Dear colleague,

Two intensity ratios, one taken with linear and one with circular polarisation, fix the relative sizes of the three rotational invariants of a Raman tensor. I shall derive this, find the condition for a depolarisation ratio above 3/4, and apply both results to the electronic Raman line ${}^2P_{1/2}\to{}^2P_{3/2}$ in a model of an indium or thallium atom.

## Premises and conventions

1. The scattering is spontaneous, of electric-dipole type and linear in the laser intensity. The scatterers are independent, so their intensities add, and the sample does not alter the beams on their way in or out.
2. The sample is isotropic. It consists either of randomly oriented molecules or of free atoms in zero static field. For atoms, the sublevels of the initial level are equally populated and your detector sums over the final sublevels.
3. The laser and the collected light each have a single direction, and your detection efficiency is the same for all polarisations.
4. A field is written $\mathrm{Re}(E_0\,\mathbf e\,e^{-i\omega t})$ with $\mathbf e^*\cdot\mathbf e=1$. The incident polarisation $\mathbf e$ and the scattered polarisation $\mathbf e'$ refer to the same laboratory axes, and the dot product contains no hidden complex conjugation.

The scattering tensor $\alpha_{jk}$ may be complex, and I assume no symmetry for it. Its first index belongs to the scattered light and its second to the laser. With repeated Cartesian indices summed, the signal behind your analyser is

$$I=45\,\kappa\,\overline{\left|e_j'^*\,\alpha_{jk}\,e_k\right|^2}.\tag{1}$$

The constant $\kappa$ collects the laser intensity, the number of scatterers, the frequency factors and the efficiency; the numerical factor removes fractions later. For molecules the bar is the average over orientations. For atoms it is the average over initial sublevels and the sum over final ones.

## The three invariants

Split the tensor into an isotropic, a symmetric traceless and an antisymmetric part:

$$\alpha_{jk}=\alpha_0\delta_{jk}+S_{jk}+A_{jk},$$

$$\alpha_0=\tfrac13\alpha_{ll},\qquad S_{jk}=\tfrac12(\alpha_{jk}+\alpha_{kj})-\alpha_0\delta_{jk},\qquad A_{jk}=\tfrac12(\alpha_{jk}-\alpha_{kj}).$$

A rotation $R$ sends $\alpha$ to $R\alpha R^{\mathsf T}$. This operation preserves the trace and commutes with transposition, so it does not mix the three parts. Since $R$ is real and orthogonal, it also preserves the sum of the squared moduli of each part. We therefore have three non-negative rotational invariants, which I normalise as

$$a^2=\overline{|\alpha_0|^2},\qquad \gamma^2=\tfrac32\,\overline{S_{jk}S_{jk}^*},\qquad \delta^2=\tfrac32\,\overline{A_{jk}A_{jk}^*}.\tag{2}$$

Here $\delta^2$ is the antisymmetric invariant, while $\delta_{jk}$ with two indices is the Kronecker symbol.

The full contraction of any two different parts vanishes, because $S$ and $A$ are traceless and because a symmetric tensor contracted with an antisymmetric one gives zero. Transposition reverses the sign of $A$ and leaves the other parts alone. The three ways of contracting $\alpha$ with $\alpha^*$ thus give

$$\begin{aligned}X_1&=\overline{\alpha_{jj}\alpha_{ll}^*}=9a^2,\\ X_2&=\overline{\alpha_{jk}\alpha_{jk}^*}=3a^2+\tfrac23(\gamma^2+\delta^2),\\ X_3&=\overline{\alpha_{jk}\alpha_{kj}^*}=3a^2+\tfrac23(\gamma^2-\delta^2).\end{aligned}\tag{3}$$

## The isotropic average

Multiplying out the square in (1) gives $I=45\,\kappa\,e_j'^*e_k\,e_l'\,e_m^*\,W_{jklm}$, where

$$W_{jklm}=\overline{\alpha_{jk}\,\alpha_{lm}^*}.$$

Premise 2 makes $W$ invariant under rotations. For molecules, a further rotation leaves a uniform distribution of orientations unchanged. For atoms, each $\alpha_{jk}$ is a matrix between the $g_i$ initial sublevels and the final ones, and $W_{jklm}=\mathrm{Tr}(\alpha_{lm}^\dagger\alpha_{jk})/g_i$. Rotating the Cartesian indices replaces $\alpha_{jk}$ by $D_f^\dagger\alpha_{jk}D_i$, where $D_i$ and $D_f$ are the unitary rotation matrices of the two levels, and these cancel in the trace.

By the theorem on isotropic tensors, a fourth-rank tensor in three dimensions that is invariant under all proper rotations is a combination of three products of Kronecker symbols:

$$W_{jklm}=c_1\delta_{jk}\delta_{lm}+c_2\delta_{jl}\delta_{km}+c_3\delta_{jm}\delta_{kl}.$$

Contract this with each of the three products in turn. A product contracted with itself gives 9, and with either of the others 3, so

$$X_1=9c_1+3c_2+3c_3,\qquad X_2=3c_1+9c_2+3c_3,\qquad X_3=3c_1+3c_2+9c_3.$$

Adding these equations gives $X_1+X_2+X_3=15(c_1+c_2+c_3)$. Each of them then yields $c_n=(5X_n-X_1-X_2-X_3)/30$. By (3) the sum of the $X_n$ is $15a^2+\tfrac43\gamma^2$, and so

$$45c_1=45a^2-2\gamma^2,\qquad 45c_2=3\gamma^2+5\delta^2,\qquad 45c_3=3\gamma^2-5\delta^2.$$

When $W$ is contracted with the polarisation vectors, $c_2$ is multiplied by the product of their squared norms, which is 1. The coefficients $c_1$ and $c_3$ are multiplied, respectively, by

$$\xi=|\mathbf e'^*\cdot\mathbf e|^2,\qquad \eta=|\mathbf e'\cdot\mathbf e|^2.$$

Collecting the terms of each invariant, we arrive at

$$I=\kappa\left[45a^2\,\xi+\gamma^2(3+3\eta-2\xi)+5\delta^2(1-\eta)\right].\tag{4}$$

Every polarisation measurement allowed by the premises is therefore a linear combination of the same three numbers.

## Your two measurements

Let the laser travel along $+z$. For the linear measurement, polarise it along $x$ and observe at 90°, along $y$. Set the analyser along $x$ for $I_\parallel$ and along $z$ for $I_\perp$.

For the circular measurement, take $\mathbf e=(\hat{\mathbf x}+i\hat{\mathbf y})/\sqrt2$, for which $\mathbf e\cdot\mathbf e=0$, and observe backwards, along $-z$. I call the scattered light *co-rotating* if $\mathbf e'=\mathbf e$, so that its field turns in the same sense in the laboratory as the laser field, and *contra-rotating* if $\mathbf e'=\mathbf e^*$. Because the direction of travel is reversed, the co-rotating light has the helicity opposite to that of the laser, and the contra-rotating light has the same helicity as the laser.

Equation (4) gives the four signals:

| Signal | $\xi$ | $\eta$ | $I/\kappa$ |
|---|---|---|---|
| $I_\parallel$ | 1 | 1 | $45a^2+4\gamma^2$ |
| $I_\perp$ | 0 | 0 | $3\gamma^2+5\delta^2$ |
| $I_{\rm co}$ | 1 | 0 | $45a^2+\gamma^2+5\delta^2$ |
| $I_{\rm contra}$ | 0 | 1 | $6\gamma^2$ |

The depolarisation ratio $\rho$ and the reversal coefficient $P$ are then

$$\boxed{\;\rho=\frac{I_\perp}{I_\parallel}=\frac{3\gamma^2+5\delta^2}{45a^2+4\gamma^2},\qquad P=\frac{I_{\rm contra}}{I_{\rm co}}=\frac{6\gamma^2}{45a^2+\gamma^2+5\delta^2}\;}\tag{5}$$

The constant $\kappa$ cancels within each ratio, so your two arrangements need not have the same collection efficiency.

## Anomalous polarisation

I call a line anomalously polarised if $\rho>3/4$. Subtracting 3/4 from (5) removes $\gamma^2$ from the numerator:

$$\rho-\frac34=\frac{5\,(4\delta^2-27a^2)}{4\,(45a^2+4\gamma^2)}.\tag{6}$$

The line is thus anomalous if and only if $4\delta^2>27a^2$. Since $a^2\ge0$, **a ratio above 3/4 requires $\delta^2>0$**, and a symmetric tensor is confined to $0\le\rho\le3/4$.

For a purely antisymmetric tensor, $a^2=\gamma^2=0$. The table gives $I_\parallel=0$ and $I_\perp=5\kappa\delta^2$, so **$\rho$ is infinite**, while $P=0$. The parallel signal vanishes for each scatterer separately, because $e_jA_{jk}e_k=0$.

A ratio below 3/4 does not exclude an antisymmetric part. A tensor with $\gamma^2=9a^2$ and $\delta^2=0$ has $\rho=1/3$, and so does one with $\gamma^2=0$ and $\delta^2=3a^2$. Your circular measurement separates them: the first has $P=1$ and the second $P=0$.

## Recovering the invariants

The two pairs of entries in the table have the same sum,

$$N=45a^2+7\gamma^2+5\delta^2.$$

Each ratio tells you how this sum is divided within its pair:

$$45a^2+4\gamma^2=\frac{N}{1+\rho},\qquad 3\gamma^2+5\delta^2=\frac{N\rho}{1+\rho},\qquad 6\gamma^2=\frac{NP}{1+P}.$$

The last equation gives $\gamma^2$, and inserting it in the other two gives $a^2$ and $\delta^2$. The isotropic, symmetric and antisymmetric shares of the total signal are

$$\begin{aligned}f_{\rm iso}&=\frac{45a^2}{N}=\frac1{1+\rho}-\frac{2P}{3(1+P)},\\ f_{\rm sym}&=\frac{7\gamma^2}{N}=\frac{7P}{6(1+P)},\\ f_{\rm anti}&=\frac{5\delta^2}{N}=\frac{\rho}{1+\rho}-\frac{P}{2(1+P)}.\end{aligned}\tag{7}$$

**Linear and circular data together fix all three invariants up to the common factor $N$.** One absolute intensity with known $\kappa$ fixes that factor too. Bringing the last line of (7) to a common denominator shows that, for finite $\rho$, an antisymmetric part is present if and only if $2\rho>P(1-\rho)$. You can apply this test below $\rho=3/4$ as well.

## The origin of the antisymmetric part

Put the initial level at energy zero and the final level at $\Delta>0$. The laser photon has energy $\hbar\omega>\Delta$, and the scattered photon has $\hbar\omega-\Delta$. I set all level widths to zero and take $\hbar\omega$ different from every intermediate energy $E_n$. Second-order perturbation theory then gives the Kramers–Heisenberg formula

$$\alpha_{jk}=\sum_n\left(u_nB^n_{jk}+v_nB^n_{kj}\right),\qquad B^n_{jk}=\Pi_f\,d_j\,\Pi_n\,d_k\,\Pi_i,\tag{8}$$

$$u_n=\frac1{E_n-\hbar\omega},\qquad v_n=\frac1{E_n+\hbar\omega-\Delta}.$$

Here $\mathbf d$ is the dipole operator, and $\Pi_i$, $\Pi_n$ and $\Pi_f$ project on the initial, intermediate and final levels. Absorption comes first in the $u_n$ term and emission first in the $v_n$ term.

The two terms carry the indices in opposite order. The symmetric part of $B^n$ therefore enters with the weight $u_n+v_n$ and its antisymmetric part with $u_n-v_n$. Their ratio is

$$\frac{u_n-v_n}{u_n+v_n}=\frac{2\hbar\omega-\Delta}{2E_n-\Delta}.$$

It tends to zero for a level far above the photon energy and to 1 at resonance. Approaching a resonance thus removes the cancellation between the two time orderings in the antisymmetric part.

## The line ${}^2P_{1/2}\to{}^2P_{3/2}$

My model atom has one electron outside inert closed shells. Spin–orbit coupling splits its $p$ shell into the initial level $J=1/2$ and the final level $J=3/2$, which share one radial function. I keep two intermediate levels, ${}^2S_{1/2}$ at $E_S$ and ${}^2D_{3/2}$ at $E_D$, with $\Delta<E_S<E_D$. The real radial integrals of $r$ between the $p$ shell and these levels are $r_S$ and $r_D$, and $\mu_n=q_e r_n$, where $q_e$ is the elementary charge. The three energies and the two radial integrals are assumed parameters of the model.

**Orbital factors.** Use the Cartesian $p$ orbitals $|b\rangle$, $b=x,y,z$, with angular functions $\sqrt{3/4\pi}\,\hat r_b$. The averages of products of two and four components of the unit vector $\hat{\mathbf r}$ over the sphere give

$$\langle s|\hat r_k|c\rangle=\frac{\delta_{kc}}{\sqrt3},\qquad \langle b|\hat r_j\hat r_k|c\rangle=\tfrac15\left(\delta_{bj}\delta_{kc}+\delta_{bk}\delta_{jc}+\delta_{bc}\delta_{jk}\right).$$

The path through the $s$ orbital therefore contributes the operator $\tfrac13|j\rangle\langle k|$. By parity and the triangle rule, $\hat r_k|c\rangle$ consists of an $s$ part and a $d$ part. The path through the $d$ shell is then the full product $\hat r_j\hat r_k$ minus the $s$ path:

$$\tfrac15|k\rangle\langle j|-\tfrac2{15}|j\rangle\langle k|+\tfrac15\delta_{jk}.$$

We may use the whole $d$ shell in place of ${}^2D_{3/2}$, because a dipole does not connect $J=1/2$ with $J=5/2$. The last term drops out of (8), since $\Pi_f\Pi_i=0$. Define

$$M_{jk}=\Pi_f|j\rangle\langle k|\Pi_i,\qquad M^\pm_{jk}=\tfrac12(M_{jk}\pm M_{kj}).$$

The two paths become

$$B^S=\mu_S^2\left(\tfrac13M^++\tfrac13M^-\right),\qquad B^D=\mu_D^2\left(\tfrac1{15}M^+-\tfrac13M^-\right).$$

Inserting them in (8) gives $\alpha=C_+M^++C_-M^-$, with

$$\begin{aligned}C_+&=\tfrac13\mu_S^2(u_S+v_S)+\tfrac1{15}\mu_D^2(u_D+v_D),\\ C_-&=\tfrac13\mu_S^2(u_S-v_S)-\tfrac13\mu_D^2(u_D-v_D).\end{aligned}\tag{9}$$

The Cartesian trace is $M_{jj}=\Pi_f\Pi_i=0$, so $a^2=0$ at every photon energy.

**Sums over sublevels.** Let $\boldsymbol\sigma$ be the Pauli matrices and $\mathbf L$ the orbital angular momentum in units of $\hbar$. In the $p$ shell, $\mathbf L\cdot\boldsymbol\sigma$ equals $-2$ for $J=1/2$ and $1$ for $J=3/2$. Hence $\Pi_i=(1-\mathbf L\cdot\boldsymbol\sigma)/3$ and $\Pi_f=1-\Pi_i$. With $\langle b|L_l|c\rangle=-i\epsilon_{lbc}$ and $\sigma_b\sigma_c=\delta_{bc}+i\epsilon_{bcl}\sigma_l$, these become

$$\langle b|\Pi_i|c\rangle=\tfrac13\sigma_b\sigma_c,\qquad \langle b|\Pi_f|c\rangle=\delta_{bc}-\tfrac13\sigma_b\sigma_c.$$

Write tr for the trace over spin, and use $g_i=2$, $\sigma_j\sigma_j=3$ and $\sigma_k\sigma_j\sigma_k\sigma_j=-3$. The two contractions we need are

$$\tfrac12\mathrm{Tr}\left(M_{jk}^\dagger M_{jk}\right)=\tfrac12\mathrm{tr}\left[\langle j|\Pi_f|j\rangle\langle k|\Pi_i|k\rangle\right]=(3-1)\cdot1=2,$$

$$\tfrac12\mathrm{Tr}\left(M_{kj}^\dagger M_{jk}\right)=\tfrac12\mathrm{tr}\left[\left(\delta_{kj}-\tfrac13\sigma_k\sigma_j\right)\tfrac13\sigma_k\sigma_j\right]=1+\tfrac13=\tfrac43.$$

The squared norm of $M^+$ is half their sum, $5/3$, and that of $M^-$ is half their difference, $1/3$. Equations (2) and (5) now give

$$a^2=0,\qquad \gamma^2=\tfrac52C_+^2,\qquad \delta^2=\tfrac12C_-^2,$$

$$\rho=\frac34+\frac{C_-^2}{4C_+^2},\qquad P=\frac{6C_+^2}{C_+^2+C_-^2}.\tag{10}$$

**Consequences.** The line is anomalously polarised whenever $C_-\ne0$. Eliminating $C_-/C_+$ gives $P=3/(2\rho-1)$, which by (7) is the condition $f_{\rm iso}=0$ and lets you check one measurement against the other.

As $\hbar\omega\to E_S$, the term in $u_S$ dominates (9) and $C_-/C_+\to1$, so $\rho\to1$ and $P\to3$. As $\hbar\omega\to E_D$, we have $C_-/C_+\to-5$, so $\rho\to7$ and $P\to3/13$.

Between the resonances $u_S<0$ and $u_D>v_D>0$, while $v_S>0$. Both contributions to $C_-$ are therefore negative throughout this interval. Meanwhile $C_+$ runs continuously from $-\infty$ to $+\infty$ and must pass through zero. At that photon energy the two paths cancel in the symmetric part and add in the antisymmetric part, and the tensor is purely antisymmetric.

## Numerical illustration

I assume the round values $\Delta$ = 1.0 eV, $E_S$ = 3.0 eV, $E_D$ = 4.5 eV, $r_S$ = 0.10 nm and $r_D$ = 0.15 nm. The results belong to this model and are not data for indium or thallium. Solving $C_+=0$ between the resonances gives $\hbar\omega$ = 3.95 eV. At this energy and three others, (9) and (10) yield the following, with the coefficients expressed as polarisability volumes:

| $\hbar\omega$ (eV) | $C_+/4\pi\varepsilon_0$ (Å³) | $C_-/4\pi\varepsilon_0$ (Å³) | $\rho$ | $P$ |
|---|---|---|---|---|
| 2.0 | 7.26 | 1.24 | 0.757 | 5.83 |
| 3.5 | −6.26 | −19.7 | 3.23 | 0.549 |
| 3.95 | 0 | −24.1 | $\infty$ | 0 |
| 4.2 | 4.25 | −39.4 | 22.2 | 0.0693 |

Suppose you work at 3.5 eV and record $\rho$ = 3.23 and $P$ = 0.549. Without any knowledge of the levels, you obtain from (7) the shares $f_{\rm iso}=0$, $f_{\rm sym}$ = 0.413 and $f_{\rm anti}$ = 0.587. Their ratio gives $\delta^2/\gamma^2=7f_{\rm anti}/(5f_{\rm sym})$ = 1.99. This is the ratio of the model's own invariants at that energy, $\delta^2/(4\pi\varepsilon_0)^2$ = 195 Å⁶ and $\gamma^2/(4\pi\varepsilon_0)^2$ = 97.9 Å⁶.

The antisymmetric share, small below the first resonance, grows from 1/8 at $E_S$ to the whole signal at $\hbar\omega$ = 3.95 eV, where $C_+=0$, and falls back to 25/32 at $E_D$. The curves are the shares (7) that you would find on tuning the laser, for the model with $\Delta$ = 1.0 eV, $E_S$ = 3.0 eV, $E_D$ = 4.5 eV, $r_S$ = 0.10 nm and $r_D$ = 0.15 nm. They add up to 1, because $f_{\rm iso}=0$ at every photon energy.

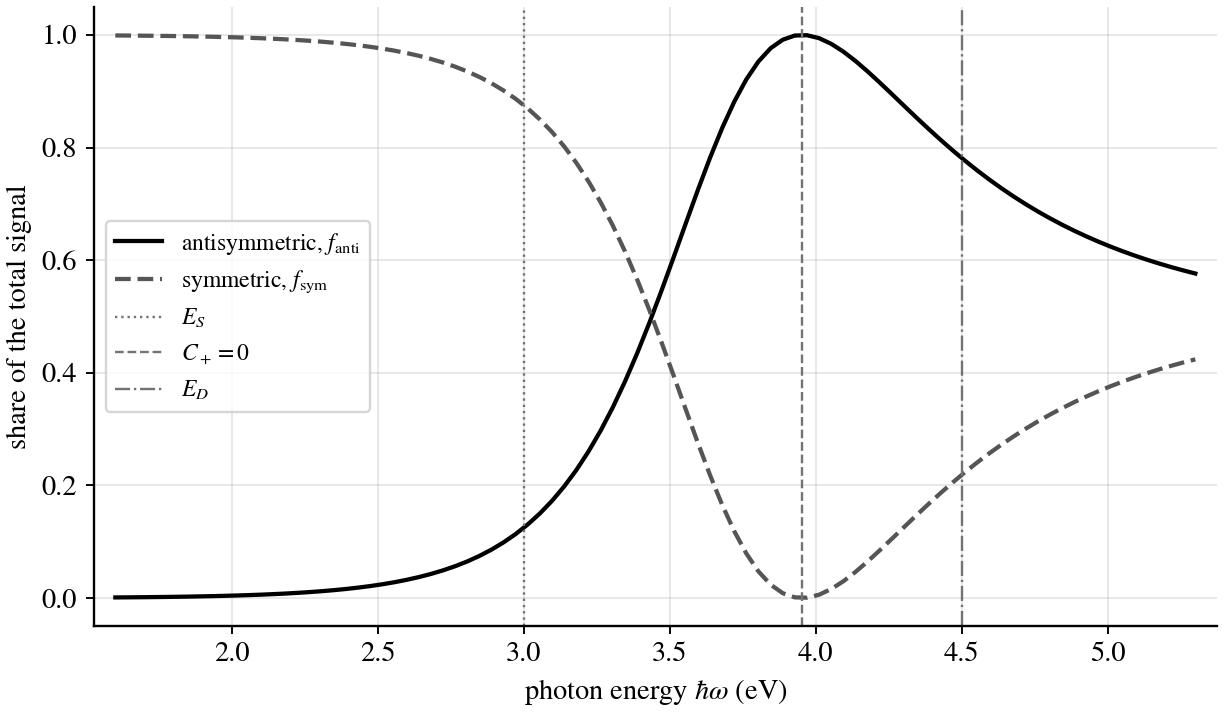

With best regards